# The density-gradient layer at a hard wall and its coefficient γ

> With the quantum potential $\Lambda=-\dfrac{\gamma\hbar^2}{6m}\dfrac{(\sqrt n)''}{\sqrt n}$, flat bands and $n=0$ at the wall, the density tends to $n_0\,\dfrac{6mk_BT}{\gamma\hbar^2}\,x^2$ near the wall. The Boltzmann density $n_0\left[1-\exp(-2mk_BTx^2/\hbar^2)\right]$ has the same curvature if and only if $\gamma=3$.

## 1. At "flat bands": the premises

The electrons fill the half-space $x>0$, and their density $n$ does not depend on $y$ or $z$. A prime means $d/dx$, and "curvature" means $n''$ at $x=0$. Five premises are used.

- **P1.** The electrons are independent and occupy one parabolic valley with a principal axis along $x$. The mass along that axis is $m$.
- **P2.** They are in equilibrium at temperature $T$, and the states have Boltzmann occupations.
- **P3.** The wall at $x=0$ is infinitely high, so every wave function vanishes there.
- **P4.** The band edge $V$, a potential energy, is zero for $x>0$. Far from the wall the density tends to $n_0$.
- **P5.** In the density-gradient model the particle flux is proportional to $-n\,(k_BT\ln n+V+\Lambda)'$. The coefficient $\gamma$ is a positive constant, $n(0)=0$, $n>0$ for $x>0$, and $\Lambda\to0$ in the bulk.

Premises P1 to P4 define a quantum problem, whose density is called $n_B$. Premise P5 defines the model that is fitted to it, whose density is called $n_{DG}$ where the two need distinguishing.

The sign convention is that $\Lambda$ is an energy added to the band edge. Writing $\sqrt n=\exp(\tfrac12\ln n)$ and differentiating twice gives a second form with the same $\gamma$:

$$\Lambda=-\frac{\gamma\hbar^2}{6m}\frac{(\sqrt n)''}{\sqrt n}=-\frac{\gamma\hbar^2}{12m}\left[(\ln n)''+\tfrac12\big((\ln n)'\big)^2\right].$$

## 2. At "the quantum potential": the equation to be solved

In equilibrium the flux vanishes, so $k_BT\ln n+V+\Lambda$ is constant. Its bulk value is $k_BT\ln n_0$, and therefore

$$n=n_0\exp\left(-\frac{V+\Lambda}{k_BT}\right).\tag{1}$$

Since $\Lambda$ contains derivatives of $n$, this is a differential equation. Define two lengths,

$$\lambda^2=\frac{\hbar^2}{2mk_BT},\qquad \ell^2=\frac{\gamma\hbar^2}{6mk_BT}=\frac{\gamma}{3}\lambda^2,\tag{2}$$

and the variables $u=\sqrt{n/n_0}$ and $\xi=x/\ell$. Then $\Lambda/k_BT=-u_{\xi\xi}/u$. With $V=0$ the logarithm of (1) reads $2\ln u=u_{\xi\xi}/u$, that is,

$$u_{\xi\xi}=2u\ln u,\qquad u(0)=0,\qquad u(\infty)=1.\tag{3}$$

No parameter is left in (3). Changing $\gamma$ therefore stretches the layer in proportion to $\sqrt\gamma$ and leaves its shape unchanged. The coefficient and the mass enter through the ratio $\gamma/m$, so a fitted $\gamma$ refers to the mass with which it was fitted.

## 3. At "$n=0$ at the wall": what fixes the slope

The wall condition gives $u(0)$ and leaves $u_\xi(0)$ open. The slope comes from the bulk condition, through a first integral. Multiply (3) by $2u_\xi$ and use

$$\frac{d}{du}\left(u^2\ln u^2-u^2\right)=4u\ln u.$$

Integration gives

$$u_\xi^2=G(u)+\text{const},\qquad G(u)=1-u^2+u^2\ln u^2.$$

In the bulk $G\to G(1)=0$, so $u_\xi^2$ tends to the constant. A nonzero limit would make $|u|$ grow without bound, and so the constant is zero.

To choose the sign of the square root, put $p=u^2$ and write $G=1-p+p\ln p$. This function and its first derivative $\ln p$ vanish at $p=1$, and its second derivative $1/p$ is positive. Hence $G>0$ for $0<u<1$, and $u$, which starts by rising from zero, cannot turn back below 1.

Nor can $u$ reach 1 at a finite $\xi$. It would arrive with $u_\xi=0$, and the uniqueness theorem for ordinary differential equations, which applies because $2u\ln u$ is smooth at $u=1$, would make it the constant solution. The layer thus rises monotonically, and it is given by

$$u_\xi=\sqrt{G(u)},\qquad \xi=\int_0^u\frac{dv}{\sqrt{G(v)}}.\tag{4}$$

At the wall $u^2\ln u^2\to0$, so $G(0)=1$ and $u_\xi(0)=1$. It follows that $u\simeq x/\ell$ and

$$n_{DG}\simeq n_0\frac{x^2}{\ell^2}=n_0\,\frac{6mk_BT}{\gamma\hbar^2}\,x^2,\qquad n_{DG}''(0)=\frac{2n_0}{\ell^2}.\tag{5}$$

This is the first half of the statement.

## 4. At "tends to": the next term, and the wall value of Λ

Because $G=1+O(u^2\ln u)$, equation (4) gives $u=\xi+O(\xi^3\ln\xi)$. Inserting this on the right of (3) gives $u_{\xi\xi}=2\xi\ln\xi+O(\xi^3\ln^2\xi)$. Two integrations with $u(0)=0$ and $u_\xi(0)=1$ yield

$$u=\xi+\tfrac13\xi^3\ln\xi-\tfrac5{18}\xi^3+O(\xi^5\ln^2\xi),$$

and squaring yields

$$\frac{n_{DG}}{n_0}=\xi^2+\tfrac23\xi^4\ln\xi-\tfrac59\xi^4+O(\xi^6\ln^2\xi).\tag{6}$$

The curvature at the wall exists, but the logarithm prevents a Taylor series there.

By (1), $\Lambda=-2k_BT\ln u$, which diverges as $-2k_BT\ln(x/\ell)$ at the wall. A solver with $u$ as its unknown has the finite boundary value zero, whereas one with $\Lambda$ as its unknown has no finite boundary value that represents $n=0$.

Suppose that a finite value $\Lambda_w>0$ is imposed instead. Then $u(0)=u_w=\exp(-\Lambda_w/2k_BT)$. The first integral is unchanged, because its constant was fixed in the bulk. The solution is therefore the shifted profile $u(\xi+\xi_w)$, where $\xi_w$ is the integral (4) taken up to $u_w$. This is the layer of a hard wall placed at $x=-\ell\xi_w$, and for large $\Lambda_w$ the displacement tends to $\ell\exp(-\Lambda_w/2k_BT)$.

## 5. At "the Boltzmann density": the sum over states

Put a second hard wall at $x=L$. The normalised states of the motion along $x$ and their energies are

$$\psi_k=\sqrt{\frac2L}\,\sin kx,\qquad E_k=\frac{\hbar^2k^2}{2m},\qquad k=\frac{j\pi}{L},\quad j=1,2,\dots$$

By (2), their Boltzmann factors are $e^{-E_k/k_BT}=e^{-\lambda^2k^2}$.

Under P1 and P2 the occupation factorises into parts for the three directions. The plane waves along $y$ contribute $\int e^{-\lambda_y^2k_y^2}\,dk_y/2\pi=1/(2\sqrt\pi\,\lambda_y)$ per unit length, where $\lambda_y$ is formed with the mass along $y$, and those along $z$ contribute likewise. With two spin states and chemical potential $\mu$, level $k$ holds $Ae^{-\lambda^2k^2}$ electrons per unit area, where

$$A=\frac{2e^{\mu/k_BT}}{4\pi\lambda_y\lambda_z}.$$

As $L\to\infty$ at fixed $x$, the sum over $j$ becomes $(L/\pi)\int_0^\infty dk$, and

$$n_B(x)=\frac{2A}{\pi}\int_0^\infty e^{-\lambda^2k^2}\sin^2kx\,dk=\frac{A}{\pi}\int_0^\infty e^{-\lambda^2k^2}(1-\cos2kx)\,dk.$$

Both terms follow from the Gaussian integral

$$\int_0^\infty e^{-\lambda^2k^2}\cos2kx\,dk=\frac{\sqrt\pi}{2\lambda}\,e^{-x^2/\lambda^2}.$$

The result is

$$n_B=n_0\left(1-e^{-x^2/\lambda^2}\right),\qquad n_0=\frac{A}{2\sqrt\pi\,\lambda}.\tag{7}$$

Since $1/\lambda^2=2mk_BT/\hbar^2$, this is the density in the statement. The masses along the wall affect $n_0$ and drop out of $n_B/n_0$.

## 6. At "the same curvature": why the number is 3

Expanding (7) gives $n_B/n_0=x^2/\lambda^2-x^4/2\lambda^4+\dots$, so $n_B''(0)=2n_0/\lambda^2$. Division of (5) by this value gives

$$\frac{n_{DG}''(0)}{n_B''(0)}=\frac{\lambda^2}{\ell^2}=\frac3\gamma.\tag{8}$$

The curvatures agree if and only if $\gamma=3$, whatever the values of $T$, $m$ and $n_0$ within the premises. This is the second half of the statement.

The same number follows from the pressure on the wall. A level pushes on the wall with the force $-dE_k/dL=2E_k/L$. Since $(\psi_k^2)''(0)=4k^2/L$, that force equals $(\hbar^2/4m)(\psi_k^2)''(0)$. Now sum both expressions over the occupied levels. The mean of $E_k$ is $k_BT/2$ in the limit $L\to\infty$, so

$$n_0k_BT=\frac{\hbar^2}{4m}\,n_B''(0).$$

In the density-gradient model define

$$P=nk_BT+\frac{\gamma\hbar^2}{6m}\left[\big((\sqrt n)'\big)^2-\sqrt n\,(\sqrt n)''\right].$$

Differentiation gives $P'=n\,(k_BT\ln n+\Lambda)'$, which is zero by (1). Thus $P$ keeps its bulk value $n_0k_BT$ throughout the layer. At the wall the terms $nk_BT$ and $\sqrt n\,(\sqrt n)''$ vanish, and $((\sqrt n)')^2=n''/2$, so

$$n_0k_BT=\frac{\gamma\hbar^2}{12m}\,n_{DG}''(0).$$

Both descriptions transmit the ideal-gas pressure to the wall, for every $\gamma$. They convert that pressure into the same curvature when $\gamma/12=1/4$. At this value the prefactor of $\Lambda$ is $\hbar^2/2m$, the prefactor of the kinetic-energy operator.

## 7. At "$\gamma=3$": equal curvatures do not give equal profiles

Near the wall, (6) contains a term in $x^4\ln x$ that (7) lacks, and no choice of $\gamma$ removes it.

Far from the wall, $G/(1-u)^2\to2$ as $u\to1$. Equation (4) then gives $d\ln(1-u)/d\xi\to-\sqrt2$. The model approaches the bulk density exponentially, with decay length $\ell/\sqrt2$, whereas (7) approaches it as a Gaussian. For every $\gamma$, therefore, $n_{DG}<n_B$ at sufficiently large $x$.

Two bounds on $G$ control the region in between. For $0<p<1$ the inequality $\ln p<p-1$ gives $G<(1-p)^2$. The second derivative $1/p$ exceeds 1 on that interval, so Taylor's theorem about $p=1$ gives $G>\tfrac12(1-p)^2$. Hence

$$\frac{1-u^2}{\sqrt2}<\sqrt{G(u)}<1-u^2.$$

Inserting these bounds in (4) gives $\operatorname{artanh}u<\xi<\sqrt2\,\operatorname{artanh}u$, or

$$\tanh^2\frac{x}{\sqrt2\,\ell}<\frac{n_{DG}}{n_0}<\tanh^2\frac{x}{\ell}\qquad(x>0).\tag{9}$$

A term-by-term comparison of the power series shows that $\cosh t<e^{t^2/2}$ for $t>0$, because $(2j)!\ge2^j\,j!$, with strict inequality from $j=2$ on. This is equivalent to $\tanh^2t<1-e^{-t^2}$. For $\gamma=3$, where $\ell=\lambda$, it combines with (9) to give

$$n_{DG}<n_0\tanh^2\frac x\lambda<n_B\qquad\text{for every }x>0.$$

The curvature fit thus places too few electrons at every depth.

## 8. At "$\gamma=3$" again: fitting the missing charge instead

Define the deficit length

$$d=\int_0^\infty\left(1-\frac{n}{n_0}\right)dx,$$

so that the wall removes $n_0d$ electrons per unit area. From (7), $d_B=\sqrt\pi\,\lambda/2$.

For the model, (3) gives $uu_{\xi\xi}=u^2\ln u^2$. Subtracting this from $u_\xi^2=G$ gives $1-u^2=u_\xi^2-uu_{\xi\xi}$. Integrate over $\xi$, taking the last term by parts. The boundary term $uu_\xi$ vanishes at both ends, which leaves $2\int_0^\infty u_\xi^2\,d\xi$. With $u_\xi\,d\xi=du$ this becomes

$$d_{DG}=C\ell,\qquad C=2\int_0^1\sqrt{G(u)}\,du.\tag{10}$$

Numerical quadrature gives $C$ = 1.187. Setting $C\ell=\sqrt\pi\,\lambda/2$ and using (2) gives the coefficient that reproduces the missing charge:

$$\gamma_d=\frac{3\pi}{4C^2}.\tag{11}$$

Its value is 1.67. Since $\int_0^\infty(1-\tanh^2t)\,dt=1$, the bounds (9) imply $1<C<\sqrt2$, and hence $3\pi/8<\gamma_d<3\pi/4$. That $\gamma_d$ lies strictly between 1 and 3 is thereby proved without the quadrature.

With $\gamma=3$ the deficit is 1.34 times the Boltzmann deficit. With $\gamma=\gamma_d$ the curvature is, by (8), 1.79 times the Boltzmann curvature.

## 9. At the 6 in the prefactor: what $\gamma=1$ fits

For this comment, remove the wall and replace the flat band by a weak potential $V=V_qe^{iqx}$, with the real part understood. Let $\beta=1/k_BT$, and let $H_0$ be the kinetic energy along $x$. The quantum density is $A\langle x|e^{-\beta(H_0+V)}|x\rangle$. To first order in $V$, Duhamel's formula gives the change of the operator as

$$-\beta\int_0^1e^{-(1-s)\beta H_0}\,V\,e^{-s\beta H_0}\,ds.$$

The potential takes the plane wave $k$ into $k+q$, so

$$\delta n_B=-\beta VA\int_0^1ds\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,e^{-\lambda^2[(1-s)(k+q)^2+sk^2]}.$$

The square bracket equals $[k+(1-s)q]^2+s(1-s)q^2$. The integral over $k$, multiplied by $A$, therefore gives $n_0\,e^{-\lambda^2q^2s(1-s)}$. With $\int_0^1s(1-s)\,ds=1/6$,

$$\frac{\delta n_B}{n_0}=-\beta V\left[1-\frac{\lambda^2q^2}{6}+O(\lambda^4q^4)\right].$$

In the model, $u=1+\delta n/2n_0$ to first order, so $\beta\Lambda=\tfrac12\ell^2q^2\,\delta n/n_0$. Linearising (1) gives

$$\frac{\delta n_{DG}}{n_0}=-\frac{\beta V}{1+\ell^2q^2/2}=-\beta V\left[1-\frac{\gamma\lambda^2q^2}{6}+O(\lambda^4q^4)\right].$$

The terms in $q^2$ agree for $\gamma=1$. The three requirements thus give three different coefficients:

| Quantity reproduced | Setting | $\gamma$ |
|---|---|---|
| Linear response through order $q^2$ | weak potential, no wall | 1 |
| Missing charge | hard wall, flat bands | 1.67 |
| Curvature at the wall | hard wall, flat bands | 3 |

For a nondegenerate parabolic valley in equilibrium, no constant $\gamma$ meets any two of them at once.

## 10. Numerical illustration: a model of silicon electrons at 77 K

Take $T$ = 77 K and $n_0$ = 1.0 × 10¹⁵ cm⁻³. The model assumes six equivalent parabolic valleys whose long axes point along $\pm x$, $\pm y$ and $\pm z$. The assumed masses are $m_l$ = 0.9 $m_e$ along the long axis and $m_t$ = 0.2 $m_e$ across it, where $m_e$ is the free-electron mass. The numbers below belong to this model.

**The reference profile.** By (7), the bulk population of a valley depends on its masses through their product, so the six populations are equal. The mass normal to the wall is $m_l$ for a fraction $w_l=1/3$ of the electrons and $m_t$ for a fraction $w_t=2/3$. Equation (2) gives $\lambda_l$ = 2.53 nm and $\lambda_t$ = 5.36 nm. Adding the valleys, with $\nu=l,t$,

$$\frac{n_B}{n_0}=1-\sum_\nu w_\nu e^{-x^2/\lambda_\nu^2},\qquad d_B=\frac{\sqrt\pi}{2}\sum_\nu w_\nu\lambda_\nu.$$

The deficit length is $d_B$ = 3.91 nm.

**Check of P2.** Summing the bulk density in (7) over six valleys gives

$$n_0=N_c\,e^{\mu/k_BT},\qquad N_c=\frac{12}{(2\sqrt\pi)^3\lambda_l\lambda_t^2}.$$

Here $N_c$ = 3.71 × 10¹⁸ cm⁻³. The largest occupation of a state is $n_0/N_c$ = 2.7 × 10⁻⁴, which is much less than 1.

**Check of P4.** Let a uniform positive background neutralise the bulk, and let the field vanish there. With elementary charge $e$ and permittivity $\varepsilon$, Poisson's equation for the charge left uncovered is $V''=e^2(n_0-n_B)/\varepsilon$. Multiplying by $x$ and integrating by parts gives the band bending that this charge produces:

$$V(0)-V(\infty)=\frac{e^2}{\varepsilon}\int_0^\infty x\,(n_0-n_B)\,dx=\frac{e^2n_0}{2\varepsilon}\sum_\nu w_\nu\lambda_\nu^2.$$

For the relative permittivity take the compiled value 11.7 for silicon (Ioffe Institute, listed for 300 K), assumed to hold at 77 K. The bending is then 0.0025 $k_BT$, less than a hundredth of the thermal energy.

**The two fits.** Let a single density-gradient equation describe the total density, with the reference mass chosen as $m=(m_lm_t^2)^{1/3}$, which is 0.330 $m_e$.

Matching the curvature requires $1/\ell^2=\sum_\nu w_\nu/\lambda_\nu^2$. Since $1/\lambda_\nu^2$ is proportional to $m_\nu$, the arithmetic mean mass enters:

$$\gamma_{\text{curv}}=\frac{3m}{\bar m},\qquad \bar m=\sum_\nu w_\nu m_\nu.$$

With $\bar m$ = 0.433 $m_e$, this gives $\gamma_{\text{curv}}$ = 2.29 and $\ell$ = 3.64 nm. Choosing $\bar m$ as the reference mass would give the same layer with $\gamma=3$.

Matching the missing charge requires $C\ell=d_B$, which by (2) and (11) gives

$$\gamma_{\text{charge}}=\gamma_d\,m\left(\sum_\nu\frac{w_\nu}{\sqrt{m_\nu}}\right)^2.$$

This gives $\gamma_{\text{charge}}$ = 1.87 and $\ell$ = 3.30 nm.

The table lists the depth at which each profile reaches a given fraction of $n_0$. The Boltzmann column comes from solving the valley sum for $x$, and the other two come from (4).

| $n/n_0$ | Boltzmann (nm) | Curvature fit (nm) | Charge fit (nm) |
|---|---|---|---|
| 0.01 | 0.365 | 0.368 | 0.333 |
| 0.1 | 1.20 | 1.24 | 1.12 |
| 0.5 | 3.40 | 3.65 | 3.31 |
| 0.9 | 7.38 | 8.25 | 7.47 |
| 0.99 | 11.0 | 14.3 | 12.9 |

The curvature fit reproduces the first depth to within one percent and lies too deep in every row. Its deficit length is 4.32 nm, which exceeds $d_B$ by 10 percent. The charge fit has the correct deficit and a curvature 1.22 times the Boltzmann value. It lies too shallow in the first row and too deep in the last, so it crosses the Boltzmann profile, and its surplus of electrons near the wall cancels its shortfall farther in.

The plot below shows the depth $x_{DG}$ at which each fit reaches a given fraction of $n_0$, divided by the Boltzmann depth $x_B$, for the six-valley model with $m_l$ = 0.9 $m_e$ and $m_t$ = 0.2 $m_e$. For the curvature fit this ratio tends to 1 at the wall, stays near 1.07 over a plateau at intermediate densities, and climbs to 1.30 at $n/n_0$ = 0.99. Because $\gamma$ only stretches the layer, the charge fit gives the same curve multiplied by 0.905, which lies below 1 over most of the range and crosses it only as the density nears its bulk value.

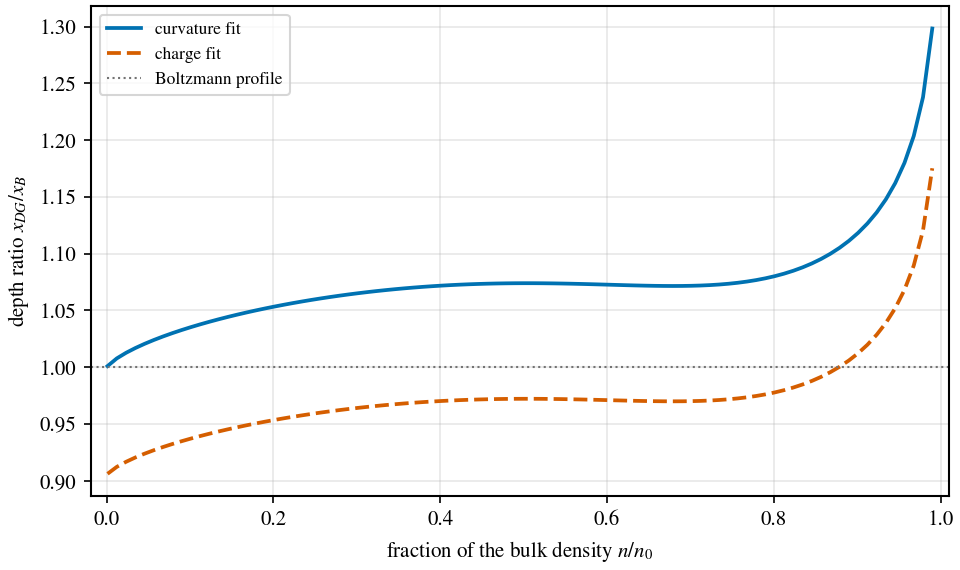

